# The Curl relation between the g shift and the spin–rotation tensor

The electron spin of a radical couples to a magnetic field through the tensor $g$ and to the rotation of the molecule through the tensor $\epsilon$. We derive both from one Hamiltonian and show that, at second order, a single sum over excited states fixes the two. At each **Predict** stop, work out an answer before reading on.

## 1. Premises and conventions

Angular momenta are in units of $\hbar$. The electronic orbital angular momentum is $\mathbf L$ and the total electron spin is $\mathbf S$. The angular momentum apart from spin is $\mathbf N$, so the nuclei carry $\mathbf N-\mathbf L$, and the total is $\mathbf J=\mathbf N+\mathbf S$. The indices $a,b$ run over the principal inertial axes $x,y,z$ of the nuclear frame. The magnetic flux density is $\boldsymbol{\mathcal B}$. The Bohr magneton $\mu_B$ and the free-electron factor $g_e$ = 2.00232 are both taken positive.

**Premise 1.** The nuclei form a rigid frame with moments of inertia $I_a$ and rotational constants $B_a=\hbar^2/2I_a$, which are energies. Nuclear spins are left out, and the orbital g factor is 1.

**Premise 2.** The lowest electronic level is a spin doublet without orbital degeneracy.

**Premise 3.** The Hamiltonian is

$$H=H_{\rm el}+\sum_a B_a(N_a-L_a)^2+H_{\rm so}+\mu_B\,\boldsymbol{\mathcal B}\cdot(\mathbf L+g_e\mathbf S). \tag{1}$$

Here $H_{\rm el}$ is the spin-free electronic Hamiltonian at fixed nuclei, even under time reversal. The spin–orbit operator is $H_{\rm so}=\sum_i\boldsymbol\eta(i)\cdot\mathbf s(i)$, where $\mathbf s(i)$ is the spin of electron $i$. The operators $\boldsymbol\eta(i)$ act on electron positions, are Hermitian and odd under time reversal, and depend on neither the field nor the rotation.

**Premise 4.** The rotational, spin–orbit and Zeeman matrix elements are small compared with the electronic excitation energies, and we keep them through second order.

The tensors are defined by the effective Hamiltonian of the lowest electronic level,

$$H_{\rm eff}=H_{\rm sf}+\mu_B\sum_{ab}\mathcal B_a\,g_{ab}\,S_b+\frac12\sum_{ab}\epsilon_{ab}\,(N_aS_b+S_bN_a), \tag{2}$$

where $H_{\rm sf}$ collects the spin-free terms. In both tensors the second index belongs to the spin. The g shift is $\Delta g_{ab}=g_{ab}-g_e\delta_{ab}$.

## 2. Find the terms linear in the orbital angular momentum

**Predict.** Expand the square in (1). Which term has the same electronic operator as the orbital Zeeman term?

Measure the electron positions in the nuclear frame. Then $L_a$ acts on these positions, while $N_a$, which turns nuclei and electrons together, acts on the angles that orient the frame. The two commute, and

$$B_a(N_a-L_a)^2=B_aN_a^2-2B_aN_aL_a+B_aL_a^2 .$$

The last term is spin-free, even under time reversal and independent of $\mathbf N$ and of the field. We include it in the unperturbed electronic Hamiltonian,

$$H_0=H_{\rm el}+\sum_aB_aL_a^2 ,$$

whose eigenstates $|n\rangle$ lie at energies $\Delta_n$ above the lowest level $|0\rangle$. The middle term is linear in $L_a$, as is the orbital Zeeman term. Collecting the two gives

$$H=H_0+\sum_aB_aN_a^2+g_e\mu_B\,\boldsymbol{\mathcal B}\cdot\mathbf S+V,$$

$$V=\sum_aX_aL_a+H_{\rm so},\qquad X_a=\mu_B\mathcal B_a-2B_aN_a. \tag{3}$$

The field and the rotation thus reach the orbital motion through one combination, $X_a$. The two terms between $H_0$ and $V$ have no matrix elements between different electronic levels, so the mixing of levels is due to $V$.

## 3. Use spin symmetry and time reversal

**Predict.** Does $V$ shift the lowest level in first order?

Label the two components of a doublet by the spin projection $M$ on the frame axis $z$. Since $L_a$ does not act on spin, it connects a doublet with doublets and keeps $M$:

$$\langle nM'|L_a|mM\rangle=(L_a)_{nm}\,\delta_{M'M}.$$

Each $\mathbf s(i)$ is a vector under spin rotations. By the Wigner–Eckart theorem its matrix between two doublets is proportional to the spin-$\tfrac12$ matrix of $\mathbf S$. Hence

$$\langle nM'|H_{\rm so}|mM\rangle=\sum_b(\eta_b)_{nm}\,(S_b)_{M'M},$$

which defines three Hermitian matrices $\eta_b$ in the electronic labels.

Because $H_0$ is spin-free and even under time reversal, its doublets can be chosen so that time reversal acts on each as it does on a bare spin $\tfrac12$. It then reverses $S_b$ and replaces the coefficients $(L_a)_{nm}$ and $(\eta_b)_{nm}$ by their complex conjugates. The operator $L_a$ is odd, so $(L_a)_{nm}^*=-(L_a)_{nm}$. The operator $H_{\rm so}$ is even while $S_b$ is odd, so $(\eta_b)_{nm}^*=-(\eta_b)_{nm}$.

Both sets of matrices are therefore purely imaginary. The diagonal elements of a Hermitian matrix are real, so

$$(L_a)_{00}=(\eta_b)_{00}=0 .$$

By Premise 2 there is no other orbital state in the lowest level, and $V$ has no first-order effect. Through first order, $g_{ab}=g_e\delta_{ab}$ and $\epsilon_{ab}=0$.

## 4. Go to second order

Degenerate perturbation theory, applied to all rotational and spin states built on $|0\rangle$, gives

$$H^{(2)}=-\sum_{n\ne0}\frac{V_{0n}V_{n0}}{\Delta_n}.$$

Rotational and Zeeman energies are absent from the denominators because, under Premise 4, their inclusion changes the result at third order. For an excited doublet,

$$V_{n0}=\sum_a(L_a)_{n0}X_a+\sum_b(\eta_b)_{n0}S_b ,$$

which is still an operator on rotation and spin.

**Predict.** The product $V_{0n}V_{n0}$ has three kinds of terms: quadratic in $X$, quadratic in the spin–orbit coupling, and mixed. Which kind contributes to $g$ and $\epsilon$?

The terms quadratic in $X$ contain no spin and belong to $H_{\rm sf}$.

The terms quadratic in $H_{\rm so}$, including those through excited quartets, form a Hermitian $2\times2$ spin matrix that is even under time reversal. Any Hermitian $2\times2$ matrix is a real combination of the unit matrix and the three $S_b$, and the $S_b$ are odd. These terms are therefore a constant.

The mixed terms remain. Each contains a matrix element of $L_a$, so its intermediate state is a doublet:

$$H_\times=-\sum_{n\ne0}\sum_{ab}\frac{(L_a)_{0n}(\eta_b)_{n0}\,X_aS_b+(\eta_b)_{0n}(L_a)_{n0}\,S_bX_a}{\Delta_n}.$$

We keep the order of $X_a$ and $S_b$, because $N_a$ acts on the orientation of the axis along which $S_b$ is taken.

**Predict.** How are the two numerical coefficients in the numerator related?

By Hermiticity they are complex conjugates. Each is a product of two imaginary numbers and is real, so they are equal. Thus

$$H_\times=\frac12\sum_{ab}K_{ab}\,(X_aS_b+S_bX_a),\qquad K_{ab}=-2\sum_{n\ne0}\frac{(L_a)_{0n}(\eta_b)_{n0}}{\Delta_n}. \tag{4}$$

The tensor $K$ is real and dimensionless.

## 5. Read off the two tensors

**Predict.** Insert $X_a$ from (3) into (4) and compare with (2). What are the sign and the factor between $\epsilon$ and $\Delta g$?

The field components commute with the spin, so

$$H_\times=\mu_B\sum_{ab}\mathcal B_aK_{ab}S_b+\frac12\sum_{ab}(-2B_aK_{ab})(N_aS_b+S_bN_a).$$

Adding the spin Zeeman term $g_e\mu_B\boldsymbol{\mathcal B}\cdot\mathbf S$ and comparing with (2) gives

$$\Delta g_{ab}=K_{ab},\qquad \epsilon_{ab}=-2B_aK_{ab}.$$

Eliminating $K$ leaves $\Delta g_{ab}=-\epsilon_{ab}/2B_a$, in which the rotational constant carries the index of $N_a$. Along each inertial axis this is the **Curl relation**,

$$\boxed{\,g_{aa}=g_e-\frac{\epsilon_{aa}}{2B_a}\,} \tag{5}$$

It holds under Premises 1 to 4. No excitation energy and no electronic matrix element appears in it.

**Predict.** Suppose (1) is supplemented by terms that contribute to $g$ and $\epsilon$ in first order. Do they drop out of (5)?

Let $g^{(1)}_{aa}$ be the contribution of added terms bilinear in spin and field, such as the relativistic mass correction to the spin Zeeman energy. Let $\epsilon^{(1)}_{aa}$ be that of added terms bilinear in spin and rotation, such as the coupling of the spin to the magnetic field of the moving nuclei. Keeping these to first order, we have $\Delta g_{aa}=g^{(1)}_{aa}+K_{aa}$ and $\epsilon_{aa}=\epsilon^{(1)}_{aa}-2B_aK_{aa}$. Eliminating $K_{aa}$ now gives

$$g_{aa}-g^{(1)}_{aa}=g_e-\frac{\epsilon_{aa}-\epsilon^{(1)}_{aa}}{2B_a}.$$

The relation therefore connects the parts that remain after the first-order terms are subtracted. From here on we return to the Hamiltonian (1).

## 6. Specialise to a doublet Σ diatomic

Put $z$ along the bond. The nuclei carry no angular momentum about this axis, so $N_z=L_z$, and the rotational sum in (1) runs over $x$ and $y$ with

$$B_x=B_y=B=\frac{\hbar^2}{2\mu r^2},$$

where $\mu$ is the reduced mass and $r$ the bond length.

**Predict.** Which components of $K$ survive in a $^2\Sigma$ state?

A $\Sigma$ state obeys $L_z|0\rangle=0$, so $K_{zb}=0$ by (4). Rotation about the bond gives $K_{xz}=K_{yz}=0$ and $K_{xx}=K_{yy}\equiv K_\perp$. Reflection in the $xz$ plane reverses the $x$ component of an axial vector and keeps the $y$ component, so $K_{xy}=K_{yx}=0$. The intermediate states are $^2\Pi$ states, because $L_x$ and $L_y$ change the eigenvalue $\Lambda$ of $L_z$ by one unit.

Since $N_z=0$ in the $\Sigma$ state, the spin–rotation term is $\gamma(N_xS_x+N_yS_y)=\gamma\,\mathbf N\cdot\mathbf S$, with $\gamma=\epsilon_{xx}=-2BK_\perp$. At second order, then,

$$\boxed{\,\Delta g_\perp=-\frac{\gamma}{2B}\,},\qquad \Delta g_\parallel=0. \tag{6}$$

To connect $\gamma$ with the zero-field levels, square $\mathbf J=\mathbf N+\mathbf S$:

$$\mathbf N\cdot\mathbf S=\tfrac12\left[J(J+1)-N(N+1)-\tfrac34\right].$$

This equals $N/2$ for $J=N+\tfrac12$ and $-(N+1)/2$ for $J=N-\tfrac12$. Each level with $N\ge1$ is split by $\gamma(N+\tfrac12)$. By (6), if the component with the larger $J$ lies higher, $g_\perp$ is below $g_e$.

## 7. A model in which γ can be small

Assume a model with one $\Sigma$ state $|0\rangle$ and two $\Pi$ pairs $|{\pm1},k\rangle$, $k=1,2$, at energies $\Delta_k$. With $L_\pm=L_x\pm iL_y$, and likewise for $\eta_\pm$ and $S_\pm$, assume

$$\langle{+1},k|L_+|0\rangle=\langle0|L_+|{-1},k\rangle=\sqrt2,$$

$$\langle{+1},k|\eta_+|0\rangle=\langle0|\eta_+|{-1},k\rangle=\sqrt2\,\zeta_k,\qquad \eta_z|{\pm1},k\rangle=\pm\zeta_k|{\pm1},k\rangle .$$

The other elements of $L_+$, $\eta_+$ and $\eta_z$ are zero, and $L_-$, $\eta_-$ are the adjoints of $L_+$, $\eta_+$. The spin–orbit constants $\zeta_k$ are real, of either sign, with $|\zeta_k|<\Delta_k$.

The sum (4) over a degenerate pair does not depend on the basis chosen within the pair, so we may use the states $|{\pm1},k\rangle$. Each has $\langle0|L_x|{\pm1},k\rangle=1/\sqrt2$ and $\langle{\pm1},k|\eta_x|0\rangle=\zeta_k/\sqrt2$, and so contributes $\zeta_k/2$ to the numerator. Therefore

$$K_\perp=-2\sum_k\frac{\zeta_k}{\Delta_k},\qquad \gamma=4B\sum_k\frac{\zeta_k}{\Delta_k}. \tag{7}$$

If $\zeta_1$ and $\zeta_2$ have opposite signs, $\gamma$ can be small although neither term is. At second order $\Delta g_\perp$ is reduced by the same factor.

**Predict.** Do the terms of higher order in $\zeta_k$ that violate (6) cancel as well?

To decide, we change Premise 4 for this model: we diagonalise $H_0+H_{\rm so}$ to all orders in $\zeta_k$ and keep rotation and field to first order.

### The lowest doublet

The operator $H_{\rm so}=\eta_zS_z+\tfrac12(\eta_+S_-+\eta_-S_+)$ conserves $\Omega=\Lambda+M$. Write $\uparrow$ and $\downarrow$ for $M=\pm\tfrac12$. The two lowest states have $\Omega=\pm\tfrac12$:

$$|+\rangle=c_0|0\uparrow\rangle+\sum_kc_k|{+1},k\downarrow\rangle,\qquad |-\rangle=c_0|0\downarrow\rangle+\sum_kc_k|{-1},k\uparrow\rangle .$$

They share the same real coefficients, because both blocks have the matrix

$$\begin{pmatrix}0&\zeta_1/\sqrt2&\zeta_2/\sqrt2\\ \zeta_1/\sqrt2&D_1&0\\ \zeta_2/\sqrt2&0&D_2\end{pmatrix},\qquad D_k=\Delta_k-\frac{\zeta_k}{2}.$$

For an eigenvalue $E$, the lower two rows give $c_k=-c_0t_k/\sqrt2$, and the top row then fixes $E$:

$$t_k=\frac{\zeta_k}{D_k-E},\qquad E+\frac12\sum_k\frac{\zeta_k^2}{D_k-E}=0. \tag{8}$$

As $E$ rises from $-\infty$ to zero, the left side of the second equation increases monotonically from $-\infty$ to a positive value. It has one negative root, which is the lowest level. Normalisation gives the $\Pi$ weight $w=\sum_kc_k^2=1-c_0^2$ as

$$w=\frac{t_1^2+t_2^2}{2+t_1^2+t_2^2}. \tag{9}$$

Next we need the elements of $L_+$ and $S_+$ within the doublet. The operator $L_+$ takes $|0\downarrow\rangle$ to the states $|{+1},k\downarrow\rangle$ and takes $|{-1},k\uparrow\rangle$ to $|0\uparrow\rangle$. The two routes contribute equally:

$$\ell\equiv\langle+|L_+|-\rangle=2\sqrt2\,c_0\sum_kc_k=-2(1-w)(t_1+t_2). \tag{10}$$

To first order in $\zeta_k$ this is the $K_\perp$ of (7). The operator $S_+$ annihilates the $\Pi$ part of $|-\rangle$, whose spin is already up, so

$$\langle+|S_+|-\rangle=c_0^2=1-w .$$

Introduce an effective spin $\tilde{\mathbf S}$ of magnitude $\tfrac12$ with $|\pm\rangle$ as its up and down states. Within the doublet, for $a=x,y$, the operator $L_a$ acts as $\ell\tilde S_a$ and $S_a$ acts as $(1-w)\tilde S_a$.

### Field and rotation

**Predict.** The field couples to $\mathbf L+g_e\mathbf S$. To which combination does $\mathbf J$ couple?

A perpendicular field gives the term $\mu_B\mathcal B_x[\ell+g_e(1-w)]\tilde S_x$, so

$$\Delta g_\perp=\ell-g_ew. \tag{11}$$

For the rotation, put $N_a=J_a-S_a$. With the spin quantised in the frame, $J_a$ acts on the orientation angles and commutes with $L_a$ and $S_a$. The rotational terms outside $H_0$ become

$$B\sum_{a=x,y}(N_a^2-2N_aL_a)=B\sum_{a=x,y}\left[J_a^2-2J_a(L_a+S_a)+S_a^2+2S_aL_a\right].$$

So $\mathbf J$ couples to $\mathbf L+\mathbf S$. The first term gives $B[J(J+1)-\tfrac14]$, since $J_z=\Omega$. The last two terms, summed over $a$, conserve $\Omega$ and are even under time reversal, so they are a constant in the doublet. Apart from constants, the rotational Hamiltonian is

$$BJ(J+1)-2B(\ell+1-w)(J_x\tilde S_x+J_y\tilde S_y).$$

Compare this with the defining form $B\mathbf N^2+\gamma\,\mathbf N\cdot\tilde{\mathbf S}$, where now $\mathbf N=\mathbf J-\tilde{\mathbf S}$. Since $J_z\tilde S_z=\tfrac14$, that form is, apart from constants,

$$BJ(J+1)-(2B-\gamma)(J_x\tilde S_x+J_y\tilde S_y).$$

Equating the coefficients gives

$$-\frac{\gamma}{2B}=\ell-w, \tag{12}$$

and subtracting (12) from (11) gives

$$\Delta g_\perp+\frac{\gamma}{2B}=-(g_e-1)\,w. \tag{13}$$

The orbital part $\ell$ drops out to all orders in $\zeta_k$. The loss $w$ of transverse spin does not, because the field weights it by $g_e$ and the rotation by 1. By (9), $w$ is built from squares, so opposite signs of $\zeta_1$ and $\zeta_2$ cannot cancel it. In this model the Curl relation has a small relative error when $|\gamma|/2B\gg(g_e-1)w$.

## 8. Numerical illustration: a model radical with the masses of YbF

Give the model the masses of YbF, 174 amu and 19 amu. The remaining parameters are assumed round values, chosen so that the two $\Pi$ contributions nearly cancel. The results belong to the model and are not data on the real molecule.

- Assumed bond length: $r$ = 2.0 Å.
- Assumed first $\Pi$ state: $\Delta_1/hc$ = 20000 cm⁻¹ and $\zeta_1/hc$ = 1000 cm⁻¹.
- Assumed second $\Pi$ state: $\Delta_2/hc$ = 30000 cm⁻¹ and $\zeta_2/hc$ = −1700 cm⁻¹.

The reduced mass is 17.13 amu, which gives $B/h$ = 7376 MHz. By (7), the two states contribute 1475 MHz and -1672 MHz to $\gamma/h$.

**Predict.** Compare the model with the first $\Pi$ state alone ($\zeta_2=0$) and the model with both. In which does $-\gamma/2B$ give $\Delta g_\perp$ with the smaller relative error?

| Quantity | First $\Pi$ state alone | Both $\Pi$ states |
|---|---|---|
| $\gamma/h$ in MHz, second order, from (7) | 1475 | -197 |
| $\Delta g_\perp=-\gamma/2B$, second order | -0.10000 | 0.01333 |
| $w$, from (8) and (9) | 0.00131 | 0.00281 |
| $\ell$, from (10) | -0.10230 | 0.00775 |
| $\gamma/h$ in MHz, from (12) | 1528 | -73 |
| Curl estimate $-\gamma/2B$, from (12) | -0.10361 | 0.00494 |
| $\Delta g_\perp$, from (11) | -0.10492 | 0.00212 |
| $\Delta g_\perp+\gamma/2B$, from (13) | -0.00131 | -0.00282 |

With the first state alone, the Curl estimate differs from $\Delta g_\perp$ by 1.3 percent of the shift. Adding the second state reduces $|\gamma|$, as given by (12), to less than a twentieth of its former value, while the $\Pi$ weight grows by a factor of 2.1. The remainder $(g_e-1)w$ then exceeds the g shift itself, and the Curl estimate is 2.3 times the model's $\Delta g_\perp$.

The curves of $\Delta g_\perp$ and of the Curl estimate $-\gamma/2B$ pass through zero at different values of $\zeta_2$, so between the two crossings the estimate has the wrong sign. They are drawn from (11) and (12), with $\zeta_1/hc$ = 1000 cm⁻¹, $\Delta_1/hc$ = 20000 cm⁻¹ and $\Delta_2/hc$ = 30000 cm⁻¹ held fixed. The gap $(g_e-1)w$ between them changes little as the two $\Pi$ contributions cancel, whereas at second order both quantities fall on the single line $K_\perp$ of (7).

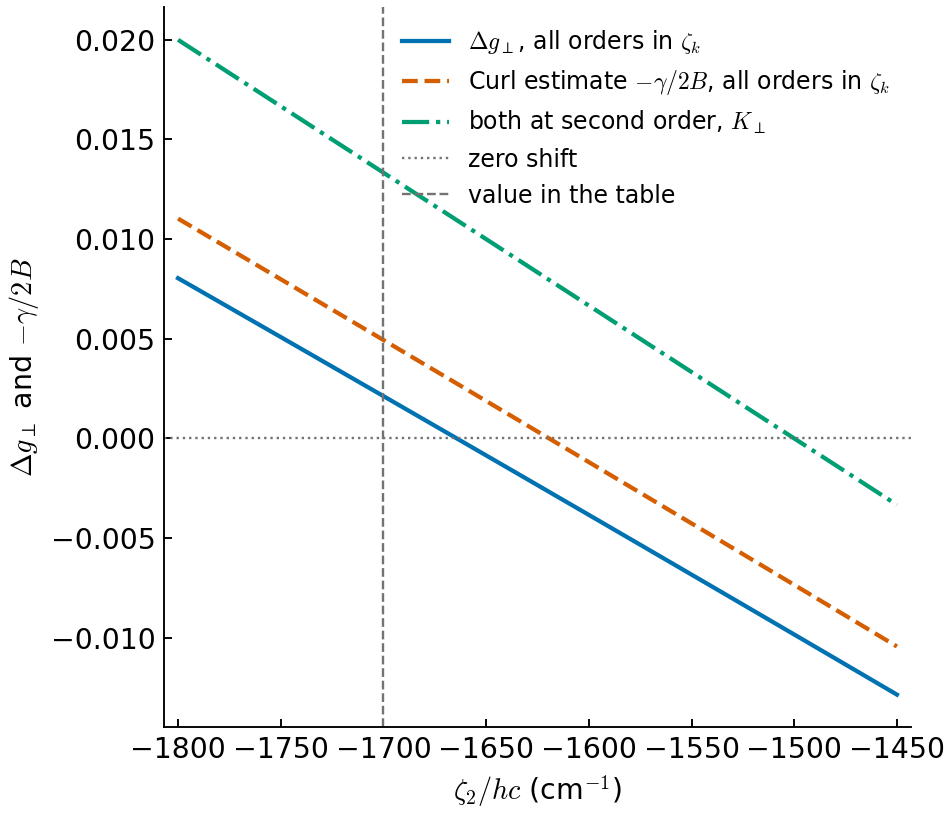

